# First-arrival overshoot on an open-ended lossy line

## The line and the result

A uniform wire runs from a driver at $x=0$ to an open end at $x=\ell$. It has a series resistance $R>0$, a series inductance $L$ and a shunt capacitance $C$, each constant and each per unit length. It has no shunt conductance. The voltage $v(x,t)$ is measured against the return conductor, and the current $i(x,t)$ is positive toward the far end. They obey the telegrapher's equations

$$\frac{\partial v}{\partial x}=-Ri-L\frac{\partial i}{\partial t},\qquad \frac{\partial i}{\partial x}=-C\frac{\partial v}{\partial t}. \tag{1}$$

The line is at rest before $t=0$. At $t=0$ an ideal voltage step is applied through a finite source resistance $R_s>0$. All voltages and currents are divided by the height of the step, so that $v$ is a pure number and the source is a unit step. For $t>0$ the conditions at the two ends are

$$v(0,t)+R_s\,i(0,t)=1,\qquad i(\ell,t)=0. \tag{2}$$

We define the impedance $Z_0$, the speed $u$, the time of flight $T$, the damping rate $a$ and the driver ratio $r$ by

$$Z_0=\sqrt{\frac{L}{C}},\quad u=\frac{1}{\sqrt{LC}},\quad T=\frac{\ell}{u},\quad a=\frac{R}{2L},\quad r=\frac{R_s}{Z_0}. \tag{3}$$

These definitions give $Lu=Z_0$, $Cu=1/Z_0$ and $aT=R\ell/(2Z_0)$.

The result to be derived has three parts. First, the far end stays at zero until $t=T$ and then jumps to the front height

$$A=v(\ell,T^+)=\frac{2Z_0}{Z_0+R_s}\exp\!\left(-\frac{R\ell}{2Z_0}\right), \tag{4}$$

where $T^+$ means the limit from later times. Second, the far end settles at the final value 1. Third, the front itself exceeds the final value if and only if

$$R\ell<2Z_0\ln\frac{2Z_0}{Z_0+R_s}, \tag{5}$$

which requires $R_s<Z_0$.

The first route solves the line in the Laplace domain and reads the front from the behaviour at large $s$. The second stays in the time domain and follows the front along the wire. Each route also gives the slope of the waveform just after the front, which shows what (5) does and does not decide.

## Route 1: Laplace transform and reflection series

### The transfer function

Let $V(x,s)$ and $I(x,s)$ be the Laplace transforms of $v$ and $i$, with $\operatorname{Re}s>0$. The line starts at rest, so no initial-value terms appear, and (1) becomes

$$\frac{dV}{dx}=-(R+sL)\,I,\qquad \frac{dI}{dx}=-sC\,V. \tag{6}$$

Introduce the principal square root

$$z(s)=\sqrt{1+\frac{2a}{s}}.$$

For $\operatorname{Re}s>0$ the quantity under the root has a positive real part, so $\operatorname{Re}z>0$. The propagation constant and the characteristic impedance are

$$\gamma=\frac{sz}{u},\qquad Z=Z_0z,$$

and they satisfy $\gamma Z=R+sL$ and $\gamma/Z=sC$. The solution of (6) that carries no current at the far end is therefore

$$V=V_\ell\cosh\gamma(\ell-x),\qquad I=\frac{V_\ell}{Z}\sinh\gamma(\ell-x),$$

where $V_\ell(s)$ is the transform of the far-end voltage. The source condition in (2) transforms to $V(0,s)+R_sI(0,s)=1/s$. Inserting the solution and using $R_s/Z=r/z$ gives

$$V_\ell=\frac{H(s)}{s},\qquad H(s)=\frac{1}{\cosh\gamma\ell+(r/z)\sinh\gamma\ell}. \tag{7}$$

### Separating the arrivals

Writing the hyperbolic functions as exponentials turns (7) into

$$H=\frac{2z}{z+r}\,\frac{e^{-\gamma\ell}}{1-\Gamma e^{-2\gamma\ell}},\qquad \Gamma(s)=\frac{r-z}{r+z}. \tag{8}$$

Here $\Gamma$ is the voltage reflection coefficient of the driver. Since $r>0$ and $\operatorname{Re}z>0$, we have $|\Gamma|<1$.

The factor $e^{-\gamma\ell}$ contains both a delay and a loss. To separate them, use $z^2-1=2a/s$, which gives $s(z-1)=2a/(z+1)$ and hence

$$\gamma\ell=sT+\frac{2aT}{1+z}. \tag{9}$$

Both terms on the right have positive real parts. It follows that $|\Gamma e^{-2\gamma\ell}|<1$, and the denominator in (8) can be expanded as a geometric series:

$$V_\ell=\sum_{n=0}^{\infty}e^{-(2n+1)sT}\,\frac{F_n(s)}{s},$$

$$F_n=\frac{2z}{z+r}\,\Gamma^n\exp\!\left[-(2n+1)\frac{2aT}{1+z}\right]. \tag{10}$$

Each $F_n$ is analytic for $\operatorname{Re}s>0$ and has a modulus of at most 2 there. Thus $F_n/s$ is the transform of a function that vanishes at negative times. By the shift theorem, term $n$ of the series contributes nothing before $t=(2n+1)T$. It is the wave that has crossed the line $2n+1$ times and has been reflected $n$ times at the driver.

The far end is therefore at zero for $t<T$. In the interval $T<t<3T$ its voltage is given by the term $n=0$ alone.

### The height of the front

The first arrival is governed by

$$F_0(s)=\frac{2z}{z+r}\exp\!\left(-\frac{2aT}{1+z}\right). \tag{11}$$

For $|s|>2a$ the root $z$ is an analytic function of $1/s$ with a positive real part, so neither $z+r$ nor $1+z$ vanishes. Hence $F_0$ has a convergent expansion $F_0=\sum_k c_k s^{-k}$. A transform that is a convergent series in $1/s$ can be inverted term by term, with $s^{-k-1}$ going to $\tau^k/k!$. With $\tau=t-T$ as the time since arrival,

$$v(\ell,T+\tau)=\sum_{k=0}^{\infty}c_k\frac{\tau^k}{k!},\qquad 0<\tau<2T. \tag{12}$$

The front height is $c_0$, the limit of $F_0$ as $s\to\infty$. In that limit $z\to1$, so

$$c_0=\frac{2}{1+r}\,e^{-aT}=\frac{2Z_0}{Z_0+R_s}\exp\!\left(-\frac{R\ell}{2Z_0}\right)=A.$$

This is (4).

The slope after the front is $c_1$. To first order in $1/s$ we have $z=1+a/s$. The logarithmic derivative of (11) with respect to $z$, taken at $z=1$, is

$$1-\frac{1}{1+r}+\frac{aT}{2}=\frac{r}{1+r}+\frac{aT}{2}.$$

Multiplying by $a$ and by $A$ gives

$$\frac{\partial v}{\partial t}(\ell,T^+)=c_1=Ab,\qquad b=a\left(\frac{r}{1+r}+\frac{aT}{2}\right). \tag{13}$$

### The final value and the condition

On this route we take as a premise that $v(\ell,t)$ tends to a limit at late times. The final-value theorem then gives that limit as the value of $sV_\ell=H(s)$ for $s\to0$. In this limit $\gamma^2=(R+sL)sC$ tends to zero, so $\cosh\gamma\ell\to1$. The other term in the denominator of (7) is

$$\frac{r}{z}\sinh\gamma\ell=sR_sC\ell\,\frac{\sinh\gamma\ell}{\gamma\ell}\to0.$$

The final value is therefore 1, and the front exceeds it when $A>1$. By (4) this means

$$\exp\!\left(\frac{R\ell}{2Z_0}\right)<\frac{2Z_0}{Z_0+R_s}.$$

The logarithm is an increasing function, so this inequality is equivalent to (5). The left side of (5) is positive. The argument of the logarithm must then exceed 1, which is the requirement $R_s<Z_0$.

## Route 2: following the front in the time domain

### Forward and backward waves

This route starts again from (1) and (2) and uses no transform. We take $v$ and $i$ to be bounded and piecewise smooth, with jumps allowed along lines in the $(x,t)$ plane. Define the forward and backward wave amplitudes

$$p=\frac{v+Z_0i}{2},\qquad q=\frac{v-Z_0i}{2},$$

so that $v=p+q$ and $Z_0i=p-q$. From here on, a subscript $x$ or $t$ denotes a partial derivative.

Divide the second equation of (1) by $C$ and multiply the first by $u$. With (3) they become

$$v_t+uZ_0i_x=0,\qquad Z_0i_t+uv_x=-2aZ_0i.$$

Half their sum and half their difference are

$$p_t+up_x=-a(p-q),\qquad q_t-uq_x=-a(q-p). \tag{14}$$

The left side of the first equation is the rate of change of $p$ seen by an observer moving toward the far end at speed $u$. That observer's path is a forward characteristic. The left side of the second is the rate of change of $q$ along a backward characteristic, which runs toward the driver at the same speed. The resistance thus damps each wave at the rate $a$ and feeds the other wave at the same rate.

In these variables the source condition reads $p+q+r(p-q)=1$, and the open end requires $p-q=0$. Hence

$$p=\frac{1}{1+r}+\Gamma_0\,q\quad\text{at }x=0,\qquad q=p\quad\text{at }x=\ell, \tag{15}$$

with $\Gamma_0=(r-1)/(r+1)$. Since $r$ is positive and finite, $|\Gamma_0|<1$.

### Two properties of the waves

Integrate the first equation of (14) along a forward characteristic over a time $\delta$, using the integrating factor $e^{at}$:

$$p(x,t)=e^{-a\delta}p(x-u\delta,t-\delta)+\int_0^{\delta}a\,e^{-a\sigma}\,q(x-u\sigma,t-\sigma)\,d\sigma. \tag{16}$$

The same formula holds for $q$ along a backward characteristic, with $p$ and $q$ exchanged and $u$ replaced by $-u$. Two properties follow.

**Continuity.** The integrand is bounded, so $p$ is continuous along each forward characteristic and $q$ is continuous along each backward one. A front that moves forward is crossed by the backward characteristics, so it carries no jump in $q$. Likewise, a front that moves backward carries no jump in $p$.

**Averaging.** The weights in (16) are positive and add up to 1, because the kernel integrates to $1-e^{-a\delta}$. Each wave value is therefore a weighted mean of earlier wave values. Propagation along the line cannot raise the largest of the magnitudes $|p|$ and $|q|$, and neither can the reflection $q=p$ at the open end.

### Launch, transit and reflection

Take a point with $x>ut$. The characteristics traced back from it reach $t=0$ without meeting the driver, and all wave values at $t=0$ are zero. By the averaging property, $p=q=0$ throughout this region. The disturbance is thus bounded by a front on the line $x=ut$, and the far end stays at zero until $t=T$.

The front moves forward, so $q$ is continuous across it. Since $q$ is zero just ahead of the front, it is also zero just behind it. Let $p_f(t)$ be the value of $p$ just behind the front.

At launch, (15) with $q=0$ gives

$$p_f(0)=\frac{1}{1+r}=\frac{Z_0}{Z_0+R_s}.$$

This is the voltage divider formed by $R_s$ and $Z_0$.

In transit, the front is itself a forward characteristic. With $q=0$ the first equation of (14) reduces to $dp_f/dt=-ap_f$, whose solution is

$$p_f(t)=\frac{e^{-at}}{1+r}. \tag{17}$$

At $t=T$ the front reaches the open end, where (15) makes $q$ jump to the value of $p$. This jump starts a front that moves backward, and $p$ is continuous across it. Just after arrival both waves at the far end therefore equal $p_f(T)$, and

$$v(\ell,T^+)=2p_f(T)=2\cdot\frac{Z_0}{Z_0+R_s}\cdot\exp\!\left(-\frac{R\ell}{2Z_0}\right).$$

This is (4). Its three factors are the doubling at the open end, the division at the driver and the attenuation in transit.

### The final value and the condition

The constant pair $p=q=1/2$ satisfies (14) and (15). It describes the charged line, with $v=1$ and $i=0$. To show that the line approaches this state, form the deviations $P=p-1/2$ and $Q=q-1/2$. They obey (14), and hence (16), with $P=\Gamma_0Q$ at the driver and $Q=P$ at the far end.

Let $M(t)$ be the least upper bound of $|P|$ and $|Q|$ over the line at time $t$. By the averaging property, and because $|\Gamma_0|<1$, $M$ does not increase.

Now trace any wave value backward for one round trip, a time $2T$, changing characteristic at each end. This path meets the driver once. The value at its starting point therefore enters with a weight of magnitude $|\Gamma_0|e^{-2aT}$. The integrals along the path have weights whose magnitudes total at most $1-e^{-2aT}$. Adding the two contributions gives

$$M(t+2T)\le\left[1-(1-|\Gamma_0|)\,e^{-2aT}\right]M(t). \tag{18}$$

The bracket is a constant smaller than 1, so $M$ tends to zero and $v(\ell,t)$ tends to 1.

The front exceeds this final value when $2p_f(T)>1$. By (17) that is $aT<\ln[2/(1+r)]$, and multiplication by $2Z_0$ gives (5). Since $p_f$ decreases in transit, the launched wave must already exceed $1/2$. The divider delivers that when $R_s<Z_0$.

### The slope after the front

Because $q$ vanishes all along the incident front, $q_t+uq_x=0$ just behind it. The second equation of (14) gives $q_t-uq_x=ap_f$ there. Adding the two yields $q_t=ap_f/2$.

Differentiate the first equation of (14) with respect to time and follow the front:

$$\frac{dp_t}{dt}=-ap_t+\frac{a^2}{2}\,p_f.$$

The time derivative of the source condition in (15) supplies the starting value $p_t=\Gamma_0\,a\,p_f(0)/2$. The solution is

$$p_t=p_f(t)\left(\frac{a\Gamma_0}{2}+\frac{a^2t}{2}\right).$$

It remains to cross the reflected front at the far end. Let $\Delta$ denote the change across that front, so that $\Delta q=p_f(T)$. Since $p$ has no jump anywhere along the reflected front, $\Delta p_t-u\,\Delta p_x=0$. The first equation of (14) gives $\Delta p_t+u\,\Delta p_x=a\,\Delta q$. Hence $\Delta p_t=ap_f(T)/2$. With $v=2p$ at the open end,

$$\frac{\partial v}{\partial t}(\ell,T^+)=A\left[\frac{a(1+\Gamma_0)}{2}+\frac{a^2T}{2}\right].$$

Since $(1+\Gamma_0)/2=r/(1+r)$, this agrees with (13).

## Applying the condition to a clock wire

Condition (5) can be solved for the length or for the driver resistance. The front overshoots when $\ell<\ell_c$, or equivalently when $R_s<R_{s,c}$, where

$$\ell_c=\frac{2Z_0}{R}\ln\frac{2Z_0}{Z_0+R_s},\qquad R_{s,c}=Z_0\left[2\exp\!\left(-\frac{R\ell}{2Z_0}\right)-1\right]. \tag{19}$$

If $R\ell\ge2Z_0\ln2$, then $R_{s,c}\le0$ and no positive driver resistance gives an overshooting front.

Model a wide copper clock wire by the given values $Z_0$ = 50 Ω, $R$ = 5 Ω/mm and $\ell$ = 3 mm, with a driver of $R_s$ = 20 Ω. The driver launches a front of height 0.714, and the transit multiplies it by 0.861. Doubling at the open end gives $A$ = 1.230, which is 23.0 % above the final value.

The plot below shows the front height (4) against the wire length for several drivers, with $Z_0$ = 50 Ω and $R$ = 5 Ω/mm held fixed. Each curve decays exponentially and crosses the final value 1 at its own $\ell_c$, which is shorter for a larger $R_s$. The top curve, the limit $R_s\to0$, crosses at $\ell=(2Z_0/R)\ln2$, and beyond that length no driver gives an overshooting front.

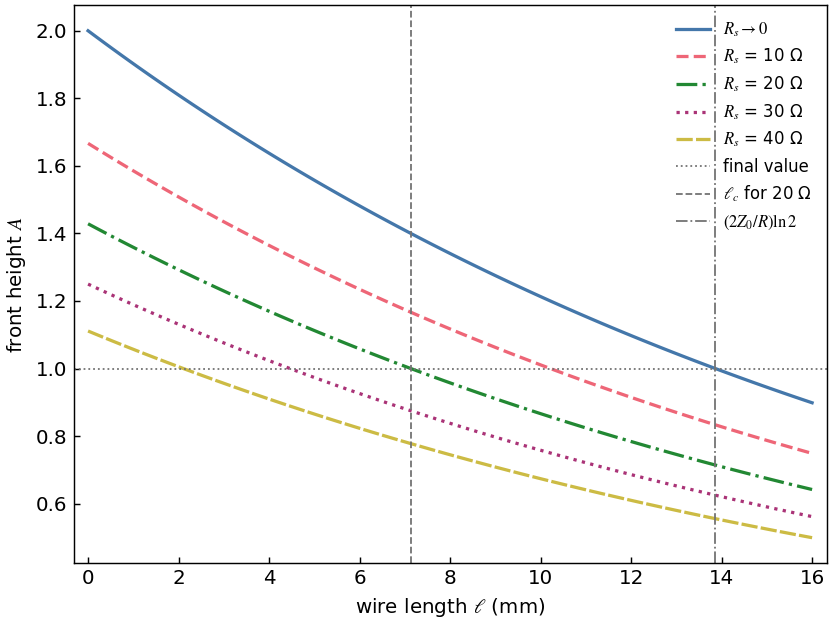

In terms of (5), the total wire resistance of 15 Ω lies below the limit of 35.7 Ω. By (19), the front ceases to overshoot if the wire is lengthened to 7.13 mm, or if the driver resistance is raised to 36.1 Ω. For lengths of 13.9 mm and more, it does not overshoot with any driver. The table compares several drivers on the same wire.

| $R_s$ (Ω) | $A$ at $\ell$ = 3 mm | $\ell_c$ (mm) |
|---|---|---|
| 10 | 1.435 | 10.2 |
| 20 | 1.230 | 7.13 |
| 30 | 1.076 | 4.46 |
| 40 | 0.956 | 2.11 |

These values depend on $L$ and $C$ through $Z_0$ alone. To set a time scale, assume a model capacitance of $C$ = 0.2 pF/mm. Then $L=Z_0^2C$ = 0.500 nH/mm and $T$ = 30 ps. With the driver of 20 Ω, the model's far-end voltage leaves the front with a slope of $Ab$ = 2.22 step heights per nanosecond.

The slope (13) is positive for every $R>0$, so the voltage keeps rising after the front. A line with $A=1$ therefore passes above its final value immediately after arrival. Condition (5) is thus sufficient for the waveform to overshoot, but it is not necessary.

The last row of the table is an example. Its front, of height 0.956, is below the final value. Yet the series (12), summed through $\tau^3$, gives a far-end voltage of 1.026 at $t=2T$, before the second arrival. Choosing $R_s\ge R_{s,c}$ keeps the front at or below the final value, and it does not by itself keep the later waveform there.

## What each route assumes

### Premises common to both

**The line.** Both routes use (1) with $R$, $L$ and $C$ independent of frequency, time and signal level, and with no shunt conductance. In Route 1 this makes $z$ tend to 1 at large $s$. In Route 2 it gives a single speed $u$ and a damping term that depends on the present wave values. Neither route requires $R\ell$ to be small compared with $Z_0$.

**The driver.** It is an ideal step behind a constant positive resistance, applied to a line at rest. By linearity, the response to a linear ramp of duration $t_r$ is the step response averaged over the preceding interval $t_r$. For $t_r<2T$, averaging (12) gives the far-end value $A(1+bt_r/2+\dots)$ at $t=T+t_r$. The front height $A$ is the limit of this value as $t_r\to0$.

**The far end.** It draws no current. This supplies the doubling in (4), and together with the absence of shunt conductance it makes the final value 1.

### Premises of Route 1

Route 1 needs a linear, time-invariant system whose voltages and currents have Laplace transforms. It uses the uniformity of the line to solve (6) with hyperbolic functions. The conditions for the geometric expansion and for term-by-term inversion were checked in the derivation.

It takes the existence of a final value as a premise, because the final-value theorem identifies a limit without proving that there is one. From these premises it delivers the whole first-arrival waveform (12) and the transforms (10) of all later arrivals.

### Premises of Route 2

Route 2 needs a bounded, piecewise smooth solution, with (1) understood across jumps in the integrated form (16). It also needs end conditions that relate $p$ and $q$ at the same instant, as (15) does. It proves the approach to the final value through (18), using $|\Gamma_0|<1$.

Its calculation of the front height is local: it uses the driver at the instant of launch and the resistance at the position of the front. For constant $L$ and $C$ and a smoothly varying $R(x)$, the transit equation becomes $dp_f/dt=-R(ut)\,p_f/(2L)$. Integrating it gives (4) with $R\ell$ replaced by the total wire resistance $\int_0^{\ell}R(x)\,dx$.